\section*{Hot tail for an energy-dependent mean free path}

\subsection*{Model and result}

Electrons move in a homogeneous field $E$ in one isotropic conduction band. The kinetic energy $W$ is measured from the band edge. With $q>0$ the elementary charge, the force has magnitude $F=qE$, and $\mu$ is the cosine of the angle between the wavevector and the force. The wavevector has magnitude $k(W)$, and the speed is $v=dW/d(\hbar k)$.

Premises:
\begin{itemize}
\item The state is steady and nondegenerate. Carrier--carrier collisions and pair creation are set to zero.
\item Collisions occur at the rate $v/L(W)$. Each one makes the direction isotropic and removes the fixed energy $E_p$. This fixed loss stands for the net effect of phonon emission and absorption.
\item The mean free path is
\begin{equation}
L(W)=L_0\left(\frac{W_0}{W}\right)^{p},\qquad p\neq-\tfrac12 .
\label{path}
\end{equation}
\item The diffusive regime is the limit $\epsilon\to0$ at fixed $W$, with $F=O(\epsilon)$ and $E_p=O(\epsilon^2)$. The first nonvanishing order is kept.
\end{itemize}

The isotropic part $f(W)$ of the occupation per state then obeys
\begin{equation}
\frac{d\ln f}{dW}=-\kappa(W),\qquad
\kappa(W)=\frac{3E_p}{[qE\,L(W)]^2},
\label{slope}
\end{equation}
and therefore
\begin{equation}
f(W)\propto\exp\left[-\frac{3E_p\,W^{2p+1}}{(2p+1)(qEL_0)^2W_0^{2p}}\right].
\label{result}
\end{equation}
Both derivations below lead to (\ref{slope}). Inserting (\ref{path}) gives $\kappa=3E_pW^{2p}/[(qEL_0)^2W_0^{2p}]$, and integration over $W$ gives (\ref{result}). The integration constant enters the prefactor.

Two relations for the band serve both routes. The density of states is $g\propto k^2/v$, so $gv\propto k^2$. From $dk/dW=1/(\hbar v)$,
\begin{equation}
\frac{1}{k^2}\frac{d(k^2)}{dW}=\frac{2}{u},\qquad u(W)=\hbar k v .
\label{band}
\end{equation}

\subsection*{Derivation 1: Boltzmann equation and Legendre components}

\textbf{Equation.} The steady, homogeneous Boltzmann equation in polar variables is
\begin{equation}
F\left[\mu v\frac{\partial}{\partial W}+\frac{1-\mu^2}{\hbar k}\frac{\partial}{\partial\mu}\right]f(W,\mu)=C[f].
\label{bte}
\end{equation}
Write $f(W,\mu)=f_0(W)+\mu f_1(W)+\dots$. The force couples neighbouring Legendre components, so $f_1=O(\epsilon)$ and $f_2=O(\epsilon^2)$.

\textbf{First component.} Electrons leave a state at the rate $v/L$. Those scattered into it arrive isotropically and add nothing to the component proportional to $\mu$. Hence
\begin{equation}
Fv\frac{df_0}{dW}=-\frac{v}{L}f_1
\quad\Longrightarrow\quad
f_1=-FL\frac{df_0}{dW}.
\label{f1}
\end{equation}
The feedback from $f_2$ into this equation is $O(\epsilon^3)$ and drops out.

\textbf{Isotropic component, field side.} Average (\ref{bte}) over $\mu$ with $\langle\mu^2\rangle=1/3$ and $\langle1-\mu^2\rangle=2/3$. The $f_0$ term averages to zero. The $f_1$ term gives
\begin{equation}
\frac F3\left[v\frac{df_1}{dW}+\frac{2f_1}{\hbar k}\right]
=\frac{Fv}{3k^2}\frac{d}{dW}\left(k^2f_1\right),
\label{fieldside}
\end{equation}
where (\ref{band}) was used.

\textbf{Isotropic component, collision side.} The number of collisions per unit time and energy is proportional to $R(W)=k^2f_0/L$. Collisions at $W$ remove electrons from $W$, and collisions at $W+E_p$ deliver electrons to $W$. The net supply is
\begin{equation}
R(W+E_p)-R(W)=E_p\frac{dR}{dW}+O(E_p^2).
\label{loss}
\end{equation}

\textbf{Balance.} Multiply (\ref{fieldside}) by $k^2/v$ and equate it to (\ref{loss}):
\begin{equation}
\frac{d}{dW}\left[\frac F3k^2f_1-E_p\frac{k^2f_0}{L}\right]=0 .
\label{fluxeq}
\end{equation}
The bracket is proportional to the net electron flux towards higher energy. No source or sink lies above any chosen energy, so in the steady state this flux is zero. Hence
\begin{equation}
\frac F3f_1=\frac{E_p}{L}f_0 .
\label{zero1}
\end{equation}
Inserting (\ref{f1}),
\begin{equation}
-\frac{F^2L}{3}\frac{df_0}{dW}=\frac{E_p}{L}f_0
\quad\Longrightarrow\quad
\frac{d\ln f_0}{dW}=-\frac{3E_p}{(FL)^2}.
\end{equation}
This is (\ref{slope}) with $f=f_0$.

\subsection*{Derivation 2: random walk from collision to collision}

\textbf{Chain.} Let $Y_n$ be the energy of one electron just before its $n$th collision. The collision leaves $Y_n-E_p$ and an isotropic direction. The next free flight adds an energy $\delta$:
\begin{equation}
Y_{n+1}=Y_n-E_p+\delta .
\label{chain}
\end{equation}
The task is to find the first two moments of $\delta$ to order $\epsilon^2$.

\textbf{Flight.} Let $s$ be the path length since the collision, and let $W$ and $\mu$ be the starting values. The force bends the path according to $d\mu/ds=F(1-\mu^2)/u$. To second order in $F$, the energy gain per length is
\begin{equation}
\frac{d\delta}{ds}=F\mu+\frac{F^2(1-\mu^2)s}{u}.
\label{gain}
\end{equation}
The probability of reaching $s$ without a collision is $P(s)=\exp[-\int_0^sds'/L]$, with $L$ taken at the energy reached at $s'$. With $L'=dL/dW$,
\begin{equation}
P(s)=e^{-s/L}\left[1+\frac{L'F\mu s^2}{2L^2}+O(F^2)\right].
\label{survival}
\end{equation}

\textbf{First moment.} Integration by parts gives $\langle\delta\rangle=\langle\int_0^\infty P\,(d\delta/ds)\,ds\rangle_\mu$. The term linear in $F$ vanishes on the angular average. The remainder is
\begin{equation}
\langle\delta\rangle=\int_0^\infty e^{-s/L}
\left[\frac{2F^2s}{3u}+\frac{F^2L's^2}{6L^2}\right]ds
=\frac{F^2}{3}\left(\frac{2L^2}{u}+LL'\right).
\label{m1}
\end{equation}
The first term comes from the bending of the path, the second from the change of $L$ during the flight. By (\ref{band}), their sum is
\begin{equation}
\langle\delta\rangle=\frac{F^2}{3}\,\frac{L}{k^2}\frac{d}{dW}\left(k^2L\right).
\label{m1b}
\end{equation}

\textbf{Second moment.} In the same way,
\begin{equation}
\langle\delta^2\rangle=\left\langle\int_0^\infty 2P\,\delta\,\frac{d\delta}{ds}\,ds\right\rangle_\mu
=\frac{2F^2}{3}\int_0^\infty s\,e^{-s/L}ds=\frac{2F^2L^2}{3}.
\label{m2}
\end{equation}
The part of $\langle\delta^3\rangle$ of order $F^3$ is odd in $\mu$ and vanishes. Third and higher moments are therefore $O(\epsilon^4)$. So are $E_p^2$, $E_p\langle\delta\rangle$ and the change in the moments when the starting energy is shifted by $E_p$.

\textbf{Stationary density.} Let $\psi(W)$ be the stationary density of the $Y_n$. For every smooth test function $\varphi$ that vanishes outside a finite interval inside the band, $\langle\varphi(Y_{n+1})-\varphi(Y_n)\rangle=0$. To order $\epsilon^2$ this reads
\begin{equation}
\int\psi\left[(\langle\delta\rangle-E_p)\varphi'+\tfrac12\langle\delta^2\rangle\varphi''\right]dW=0 .
\end{equation}
Integration by parts shows that
\begin{equation}
J=(\langle\delta\rangle-E_p)\psi-\frac12\frac{d}{dW}\left(\langle\delta^2\rangle\psi\right)
\label{J}
\end{equation}
is independent of $W$. $J$ is the net upward crossing of an energy per step. In a stationary chain, upward and downward crossings of each energy balance, so $J=0$.

\textbf{Return to the occupation.} Collisions sample the electrons with the weight $v/L$. The density of energies before collisions is therefore
\begin{equation}
\psi\propto g f\,\frac vL\propto\frac{k^2f}{L}.
\label{psi}
\end{equation}
Insert (\ref{m1b}), (\ref{m2}) and (\ref{psi}) into $J=0$:
\begin{equation}
\frac{F^2}{3}f\frac{d(k^2L)}{dW}-E_p\frac{k^2f}{L}
-\frac{F^2}{3}\frac{d}{dW}\left(k^2Lf\right)=0 .
\end{equation}
The derivatives of $k^2L$ cancel. What remains is
\begin{equation}
-E_p\frac{k^2f}{L}=\frac{F^2}{3}k^2L\frac{df}{dW},
\end{equation}
which is again (\ref{slope}).

\subsection*{Case $p=1$: numerical example with assumed parameters}

For $p=1$ the factor 3 cancels and the exponent is cubic:
\begin{equation}
f(W)\propto e^{-\Phi(W)},\qquad
\Phi(W)=\frac{E_pW^3}{(qEL_0)^2W_0^2}.
\label{cubic}
\end{equation}
The window is 1.5 to 3.2 eV and the field is 300 kV/cm. The model takes an assumed path $L_0=$ 10 nm at $W_0=$ 1.5 eV and an assumed loss $E_p=$ 25 meV. The numbers below belong to this model.

The window lies above the silicon gap of 1.12 eV at 300 K (compiled value, Wing 2021). Energy conservation alone thus permits pair creation throughout the window, and setting its rate to zero is a premise here.

The local tail energy is $\theta(W)=1/\kappa(W)=(qEL)^2/(3E_p)$. For $p=1$ it falls as $W^{-2}$.

\begin{center}
\begin{tabular}{cccc}
\hline
$W$ (eV) & $L$ (nm) & $\theta$ (eV) & $f(W)/f(W_0)$\\
\hline
1.5 & 10.0 & 1.20 & 1\\
2.0 & 7.50 & 0.675 & 0.565\\
2.5 & 6.00 & 0.432 & 0.220\\
3.2 & 4.69 & 0.264 & 0.0265\\
\hline
\end{tabular}
\end{center}

With $L$ held at $L_0$, the last ratio would be 0.243. The shorter path at high energy lowers it to 0.0265. For general $p$,
\begin{equation}
\frac{d^2\ln f}{dW^2}=-\frac{2p\,\kappa}{W},
\end{equation}
so for $p>0$ the curve of $\ln f$ bends downward. This is the super-exponential tail.

$f(W)/f(W_0)$ is plotted on a logarithmic scale against $W$ across the window, for $p=1$ and for a constant path $L=L_0$, with $E=$ 300 kV/cm, $E_p=$ 25 meV, $L_0=$ 10 nm and $W_0=$ 1.5 eV held fixed. Both curves leave the lower edge with the same slope; the one for constant $L$ stays straight, while the one for $p=1$ bends downward and falls increasingly below it.

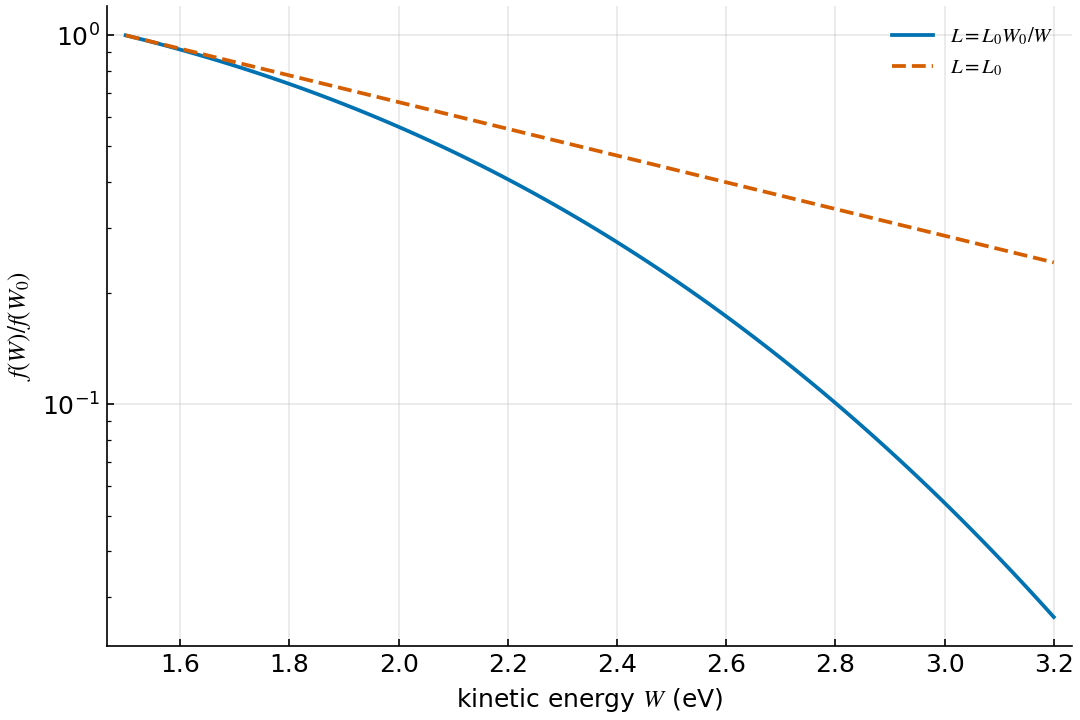

For two fixed energies, $\Delta\Phi=\Phi(W_2)-\Phi(W_1)$ scales as $E^{-2}$, hence
\begin{equation}
\frac{d\ln[f(W_2)/f(W_1)]}{d\ln E}=2\,\Delta\Phi .
\end{equation}
Across the whole window this logarithmic sensitivity is 7.26. It sets how strongly the field controls the occupation at the upper edge, relative to that at the lower edge.

\subsection*{Size of the next order in a uniform model}

From (\ref{f1}) and (\ref{slope}), the anisotropy is
\begin{equation}
\frac{f_1}{f_0}=\kappa FL=\frac{3E_p}{FL}\equiv a_0 .
\end{equation}
It rises from 0.250 at the lower edge to 0.533 at the upper edge.

A uniform model shows what a finite $a_0$ does. Take $L$ and $k^2$ constant and the flights straight. An electron at $(W,\mu)$ that has flown a length $s$ had the energy $W-F\mu s+E_p$ before its last collision. Therefore
\begin{equation}
f(W,\mu)=\int_0^\infty\frac{ds}{L}\,e^{-s/L}\,f_0(W-F\mu s+E_p),
\end{equation}
where $f_0$ is the angular average of $f$. The trial form $f_0\propto e^{-\kappa W}$ with $a=\kappa FL<1$ gives $f=f_0e^{-\kappa E_p}/(1-a\mu)$. Its angular average yields
\begin{equation}
\ln\frac{\operatorname{artanh}a}{a}=\frac{E_p}{FL}\,a .
\label{uniform}
\end{equation}
The left side is the logarithm of an average of log-convex functions of $a$, so it is convex. It has zero value and zero slope at $a=0$ and diverges at $a=1$. Equation (\ref{uniform}) thus has one root with $0<a<1$. Expansion of the left side as $a^2/3+13a^4/90+\dots$ gives
\begin{equation}
\frac{a}{a_0}=1-\frac{13}{30}a_0^2+O(a_0^4).
\end{equation}
The leading term is (\ref{slope}). With $FL$ set to its value at the upper edge, the root of (\ref{uniform}) is 0.896 times $a_0$. At the lower edge the factor is 0.974. These factors measure the effects of anisotropy and finite loss in the uniform model. They leave out path bending and the variation of $L$ and $k^2$.

\subsection*{What each route assumes}

\textbf{Both routes} use the isotropic band, the homogeneous steady state, the fixed loss $E_p$, isotropic scattering and the absence of sources and sinks. Both use the ordering $F=O(\epsilon)$, $E_p=O(\epsilon^2)$. Neither requires a parabolic band, because $k^2$ cancels.

\textbf{Derivation 1} assumes that the occupation has a Legendre expansion whose components decrease with the order in $\epsilon$. It also assumes that $R(W)$ is smooth enough for the shift by $E_p$ to be expanded. Path bending enters through the angular derivative in (\ref{bte}).

\textbf{Derivation 2} assumes that each flight starts afresh after a collision, with a collision probability $ds/L$ per length. It assumes that the chain has a stationary density and that its first two moments suffice at order $\epsilon^2$. It needs no assumption about the angular form of $f$. Path bending and the change of $L$ along a flight must be put into the mean gain explicitly. Without them, a term in $d(k^2L)/dW$ would remain unless $k^2L$ is constant.